Dear colleague,

Take the $^{27}$Al nuclei in your piece of aluminium metal, with spin $I=5/2$, and let them reach thermal equilibrium in a static field at millikelvin temperature. I treat them as a model system defined by three premises. The nuclear spins do not interact with one another. Each sits at a site of cubic symmetry, where the traceless electric field gradient vanishes, so there is no quadrupole energy. The rest of the metal acts as a heat bath at temperature $T$.

## The problem

With the field $B$ along $z$ and the spin measured in units of $\hbar$, the Hamiltonian of one nucleus is

$$H=-h\nu I_z,\qquad \nu=\frac{\gamma}{2\pi}B .$$

The data are these:

- The field is $B$ = 8 T.
- The gyromagnetic ratio is positive, with the assumed round value $\gamma/2\pi$ = 11 MHz/T, taken to include any shift by the conduction electrons. Results that depend on it belong to the model.
- The two temperatures to be compared are $T_a$ = 10 mK and $T_b$ = 100 mK.
- In a further run at unknown temperature, your made-up reading of the polarisation is $\langle I_z\rangle/I$ = 0.70 ± 0.01.
- The constants are $h$ = 6.626 × 10⁻³⁴ J s and $k_B$ = 1.381 × 10⁻²³ J/K.

I ask you for five things.

**(a)** Find the multipoles of ranks 1 and 2 for any spin, as functions of $x=h\nu/k_BT$.

**(b)** Show that the multipole of rank $K$ starts as $x^K$ at small $x$.

**(c)** Find all the multipoles for $I=5/2$ in closed form, and evaluate them at $T_a$ and $T_b$.

**(d)** Turn the polarisation reading into a temperature with its uncertainty, and into an alignment.

**(e)** Derive the relation between alignment and polarisation for spin 1, and find the error you would make by applying it to this reading.

## Conventions

I use irreducible spherical tensor operators $T_{KQ}$, with $K=0,\dots,2I$ and $Q=-K,\dots,K$, normalised so that

$$\mathrm{Tr}\,\big(T_{KQ}^\dagger T_{K'Q'}\big)=\delta_{KK'}\delta_{QQ'} .$$

They form a basis for the operators on the spin, so the density matrix is $\rho=\sum_{KQ}\langle T_{KQ}^\dagger\rangle T_{KQ}$. The coefficients $\langle T_{KQ}^\dagger\rangle=\mathrm{Tr}(\rho T_{KQ}^\dagger)$ are the state multipoles.

The commutator $[I_z,T_{KQ}]=QT_{KQ}$ shows that $T_{KQ}$ takes the eigenstate $|M\rangle$ of $I_z$ to $|M+Q\rangle$. Thus $T_{K0}$ is diagonal. I call its diagonal elements $t_K(M)$, choose them real, and fix the sign by $t_K(I)>0$. I also use the reduced multipoles

$$P_K=\frac{\langle T_{K0}\rangle}{t_K(I)},$$

which equal 1 when every nucleus is in $M=I$. I call $P_1$ the polarisation and $P_2$ the alignment.

## Solution

### (a) Polarisation and alignment

The level $M$ has energy $-h\nu M$, so the Boltzmann populations are $p_M=e^{xM}/Z$. The partition function is a geometric series:

$$Z(x)=\sum_{M=-I}^{I}e^{xM}=\frac{\sinh[(I+\tfrac12)x]}{\sinh(x/2)} . \tag{1}$$

Since $\rho$ is diagonal, every multipole with $Q\neq0$ vanishes. The others, and the populations they determine, are

$$\langle T_{K0}\rangle=\frac1Z\sum_M t_K(M)\,e^{xM},\qquad p_M=\sum_K\langle T_{K0}\rangle\,t_K(M). \tag{2}$$

To find $t_K$, note that $I_z^n$ is a product of $n$ vector components and commutes with $I_z$. By the rules for coupling angular momenta it is a combination of $T_{00},\dots,T_{n0}$. For $K\le 2I$ the powers $1,I_z,\dots,I_z^K$ are linearly independent, so they span the same space as $T_{00},\dots,T_{K0}$. It follows that $t_K(M)$ is a polynomial of degree $K$, orthogonal to every lower power of $M$ on the $2I+1$ allowed points. These points lie symmetrically about zero, which gives $t_K(-M)=(-1)^Kt_K(M)$.

With $\sum_M M^2=I(I+1)(2I+1)/3$, the first polynomials are

$$t_0=\frac1{\sqrt{2I+1}},\qquad t_1=\sqrt{\frac{3}{I(I+1)(2I+1)}}\;M,\qquad t_2\propto 3M^2-I(I+1).$$

Hence $P_1=\langle M\rangle/I$, and $\langle M\rangle=d\ln Z/dx$ follows from (1):

$$\langle M\rangle=\left(I+\tfrac12\right)\coth\left[\left(I+\tfrac12\right)x\right]-\tfrac12\coth\frac x2 .$$

In terms of the Brillouin function,

$$\mathcal B_I(y)=\frac{2I+1}{2I}\coth\frac{(2I+1)y}{2I}-\frac1{2I}\coth\frac{y}{2I},$$

the result for rank 1 is

$$P_1=\mathcal B_I(Ix),\qquad \langle T_{10}\rangle=\sqrt{\frac{3I}{(I+1)(2I+1)}}\;\mathcal B_I(Ix). \tag{3}$$

For rank 2, write (1) as $Z\sinh(x/2)=\sinh[(I+\frac12)x]$, differentiate twice, and divide by $Z\sinh(x/2)$. Because $Z''/Z=\langle M^2\rangle$, you obtain

$$\langle M^2\rangle+\langle M\rangle\coth\frac x2=I(I+1).$$

For $I\ge1$ the alignment is therefore

$$P_2=\frac{3\langle M^2\rangle-I(I+1)}{I(2I-1)}=\frac{2(I+1)-3P_1\coth(x/2)}{2I-1}. \tag{4}$$

### (b) The power law

Expand the exponential in (2):

$$Z\,\langle T_{K0}\rangle=\sum_{n=0}^\infty\frac{x^n}{n!}\sum_M t_K(M)\,M^n .$$

Orthogonality removes every term with $n<K$, and parity removes those with $n-K$ odd. Let $\ell_K$ be the coefficient of $M^K$ in $t_K$. Then $M^K$ equals $t_K/\ell_K$ plus a polynomial of lower degree, so the inner sum for $n=K$ is $1/\ell_K$. Since $Z$ is even in $x$ and $Z(0)=2I+1$,

$$\langle T_{K0}\rangle=\frac{x^K}{(2I+1)\,K!\,\ell_K}\,\big[1+O(x^2)\big]. \tag{5}$$

At fixed spin and $x\to0$, rank $K$ thus scales as $(B/T)^K$. The case $K=1$ is Curie's law, $P_1\simeq(I+1)x/3$.

### (c) All the multipoles for spin 5/2

Orthogonalising $1,M,\dots,M^5$ on the six points gives $t_K=n_K/\sqrt{N_K}$, where the polynomial $n_K(M)$ takes integer values and $N_K=\sum_M n_K^2$. The table lists these values and the leading coefficient $\lambda_K$ of $n_K$. The values at negative $M$ follow from parity.

| $K$ | $n_K(1/2)$ | $n_K(3/2)$ | $n_K(5/2)$ | $N_K$ | $\lambda_K$ |
|---|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 6 | 1 |
| 1 | 1 | 3 | 5 | 70 | 2 |
| 2 | −4 | −1 | 5 | 84 | 3/2 |
| 3 | −4 | −7 | 5 | 180 | 5/3 |
| 4 | 2 | −3 | 1 | 28 | 7/12 |
| 5 | 10 | −5 | 1 | 252 | 21/10 |

Pairing $M$ with $-M$ in (2) produces $2\cosh Mx$ for even $K$ and $2\sinh Mx$ for odd $K$. Put $s=\sinh(x/2)$ and $c=\cosh(x/2)$, and use

$$\cosh\frac{3x}2=c\,(1+4s^2),\qquad \cosh\frac{5x}2=c\,(1+12s^2+16s^4),$$

$$\sinh\frac{3x}2=3s+4s^3,\qquad \sinh\frac{5x}2=5s+20s^3+16s^5 .$$

The row $K=0$ gives $Z=2cD$, with $D=3+16s^2+16s^4$. The row $K=2$ gives

$$\sum_M n_2\,e^{xM}=2c\left[-4-(1+4s^2)+5(1+12s^2+16s^4)\right]=16\,c\,s^2(7+10s^2).$$

Treating the other rows in the same way and dividing each sum by $n_K(5/2)\,Z$, you find

$$P_1=\frac{s\,(35+112s^2+80s^4)}{5cD},\qquad P_2=\frac{8s^2(7+10s^2)}{5D},$$

$$P_3=\frac{8s^3(9+10s^2)}{5cD},\qquad P_4=\frac{16s^4}{D},\qquad P_5=\frac{16s^5}{cD}. \tag{6}$$

The normalised multipoles are $\langle T_{K0}\rangle=n_K(5/2)\,P_K/\sqrt{N_K}$. Under the three premises, (6) holds at every $x$.

For small $x$ we have $s\to x/2$, $c\to1$ and $D\to3$, so $P_K\simeq a_Kx^K$ with

$$a_1=\frac76,\qquad a_2=\frac{14}{15},\qquad a_3=\frac35,\qquad a_4=\frac13,\qquad a_5=\frac16 . \tag{7}$$

Equation (5), with $\ell_K=\lambda_K/\sqrt{N_K}$, gives $a_K=N_K/[(2I+1)\,\lambda_K\,n_K(I)\,K!]$, which reproduces the same five coefficients.

Now insert the data. The Larmor frequency is $\nu$ = (11 MHz/T)(8 T) = 88 MHz. The level spacing is $h\nu$ = 5.83 × 10⁻²⁶ J, or $h\nu/k_B$ = 4.22 mK. The two values of $x$ are

- $x_a$ = (4.22 mK)/(10 mK) = 0.422,
- $x_b$ = (4.22 mK)/(100 mK) = 0.0422.

Equations (6) and (7) then give the following pure numbers at $T_a$:

| $K$ | $\langle T_{K0}\rangle$ | $P_K$ | $a_Kx_a^K$ |
|---|---|---|---|
| 1 | 0.266 | 0.446 | 0.493 |
| 2 | 0.0784 | 0.144 | 0.166 |
| 3 | 0.0141 | 0.0379 | 0.0452 |
| 4 | 0.00165 | 0.00872 | 0.0106 |
| 5 | 1.14 × 10⁻⁴ | 0.00182 | 0.00224 |

At $T_b$ they give:

| $K$ | $\langle T_{K0}\rangle$ | $P_K$ | $a_Kx_b^K$ |
|---|---|---|---|
| 1 | 0.0294 | 0.0492 | 0.0493 |
| 2 | 9.07 × 10⁻⁴ | 0.00166 | 0.00166 |
| 3 | 1.68 × 10⁻⁵ | 4.51 × 10⁻⁵ | 4.52 × 10⁻⁵ |
| 4 | 2.00 × 10⁻⁷ | 1.06 × 10⁻⁶ | 1.06 × 10⁻⁶ |
| 5 | 1.41 × 10⁻⁹ | 2.23 × 10⁻⁸ | 2.24 × 10⁻⁸ |

At $T_b$ the power law exceeds $P_1$ by 0.11 % and $P_5$ by 0.22 %. At $T_a$ these excesses have grown to 11 % and 23 %.

On logarithmic axes the five multipoles follow straight lines of slope $-K$ at high temperature, the power laws (7), and bend over towards 1 on cooling, the lowest rank first. The curves are the closed forms (6) plotted against $T$, at $B$ = 8 T and the assumed $\gamma/2\pi$ = 11 MHz/T. You can see that $T_b$ lies well within the straight part, whereas $T_a$ is near the start of the bend, and that saturation comes only below $h\nu/k_B$ = 4.22 mK.

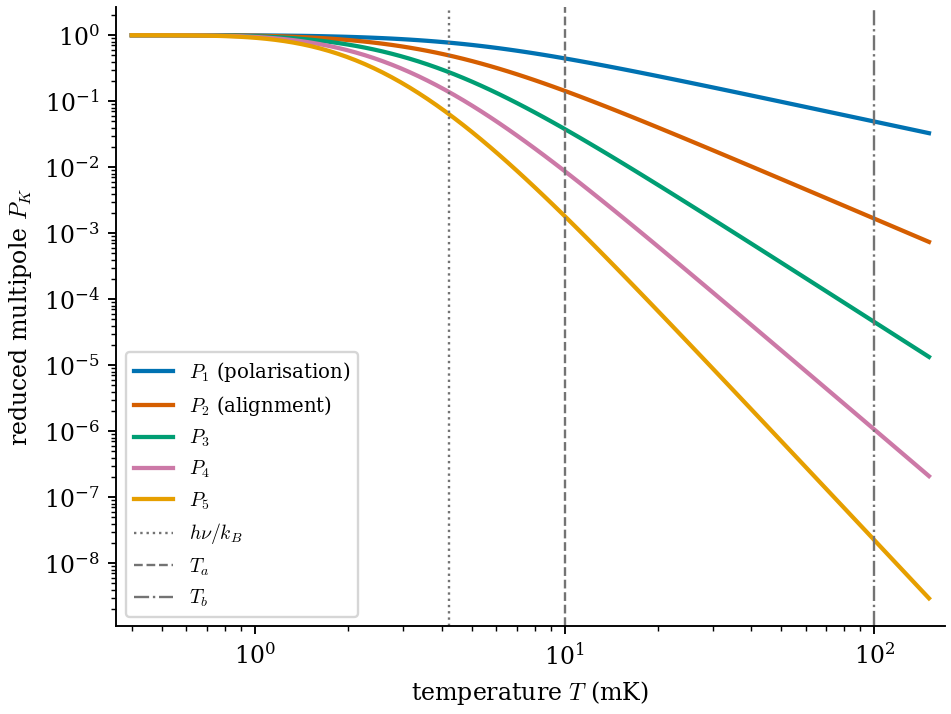

You can check the first table through the purity of the state. Orthonormality gives $\mathrm{Tr}\,\rho^2=\sum_K\langle T_{K0}\rangle^2$, while the populations give $\mathrm{Tr}\,\rho^2=Z(2x)/Z(x)^2$. With $\langle T_{00}\rangle^2=1/6$ included, the sum over multipoles at $T_a$ is 0.2439, and the ratio of partition functions is 0.2439.

### (d) The reading as a thermometer

For $I=5/2$, equation (3) reads

$$P_1=\frac65\coth3x-\frac15\coth\frac x2 . \tag{8}$$

Its slope is $dP_1/dx=\sigma^2/I$, where $\sigma^2=\langle M^2\rangle-\langle M\rangle^2$ is positive at finite $x$. The polarisation therefore rises monotonically from 0 to 1, and your reading fixes a unique $x$. Solving (8) numerically for $P_1$ = 0.70 gives $x$ = 0.814, so

$T=h\nu/(k_Bx)$ = (4.22 mK)/0.814 = **5.19 mK**.

Equation (4) supplies the alignment,

$$P_2=\frac{7-3P_1\coth(x/2)}{4}, \tag{9}$$

which is **0.389** for this reading. The values of $x$ and $P_2$ follow from the reading and the spin without the assumed gyromagnetic ratio, whereas the temperature is proportional to that ratio.

The alignment also fixes the sensitivity of the thermometer, because the first form of (4) gives

$$\sigma^2=\frac{35}{12}+\frac{10}{3}P_2-\frac{25}{4}P_1^2 ,$$

here equal to 1.15. Since $dx/dT=-x/T$, an uncertainty $\delta P_1$ produces, to first order,

$$\frac{\delta T}{T}=\frac{I\,\delta P_1}{x\,\sigma^2}.$$

With $\delta P_1$ = 0.01 this is 2.7 %, or $\delta T$ = **0.14 mK**.

Your reading also rules out a state with no multipoles above rank 1. Keeping just $K=0$ and $K=1$ in the second of equations (2) would give

$$p_{-5/2}=\frac16-\frac5{14}P_1 ,$$

which is negative for $P_1>7/15$ and equals −0.0833 for your reading. Any state of spin 5/2 with $P_1>7/15$, thermal or not, must therefore carry a multipole of higher rank. In the thermal state the sum over all ranks gives the positive population $p_{-5/2}$ = 0.00959.

### (e) Spin 1 compared with spin 5/2

For $I=1$, define $p_z=P_1=\langle M\rangle$ and $p_{zz}=P_2=3\langle M^2\rangle-2$. The partition function is $Z=1+2\cosh x$, so

$$p_z=\frac{2\sinh x}{1+2\cosh x},\qquad p_{zz}=\frac{2(\cosh x-1)}{1+2\cosh x}.$$

Put $u=\tanh(x/2)$, for which $\sinh x=2u/(1-u^2)$ and $\cosh x=(1+u^2)/(1-u^2)$. Then

$$p_z=\frac{4u}{3+u^2},\qquad p_{zz}=\frac{4u^2}{3+u^2}.$$

To eliminate $u$, form

$$4-3p_z^2=\frac{4(3-u^2)^2}{(3+u^2)^2}=(2-p_{zz})^2 .$$

Because $|u|<1$, the quantity $2-p_{zz}$ is positive, and the positive root applies:

$$p_{zz}=2-\sqrt{4-3p_z^2}=\frac34p_z^2+\frac9{64}p_z^4+O(p_z^6). \tag{10}$$

For spin 5/2, equation (7) gives a different coefficient at small polarisation:

$$P_2\simeq\frac{a_2}{a_1^2}\,P_1^2=\frac{24}{35}\,P_1^2 .$$

At your reading this quadratic law yields 0.336, which is 14 % below the alignment found in (d). The full spin-1 relation (10) yields 0.409, which is 5.1 % above it. For the $^{27}$Al spins in thermal Zeeman equilibrium, the alignment that belongs to a polarisation of 0.70 is the one given by (8) and (9), $P_2$ = 0.389.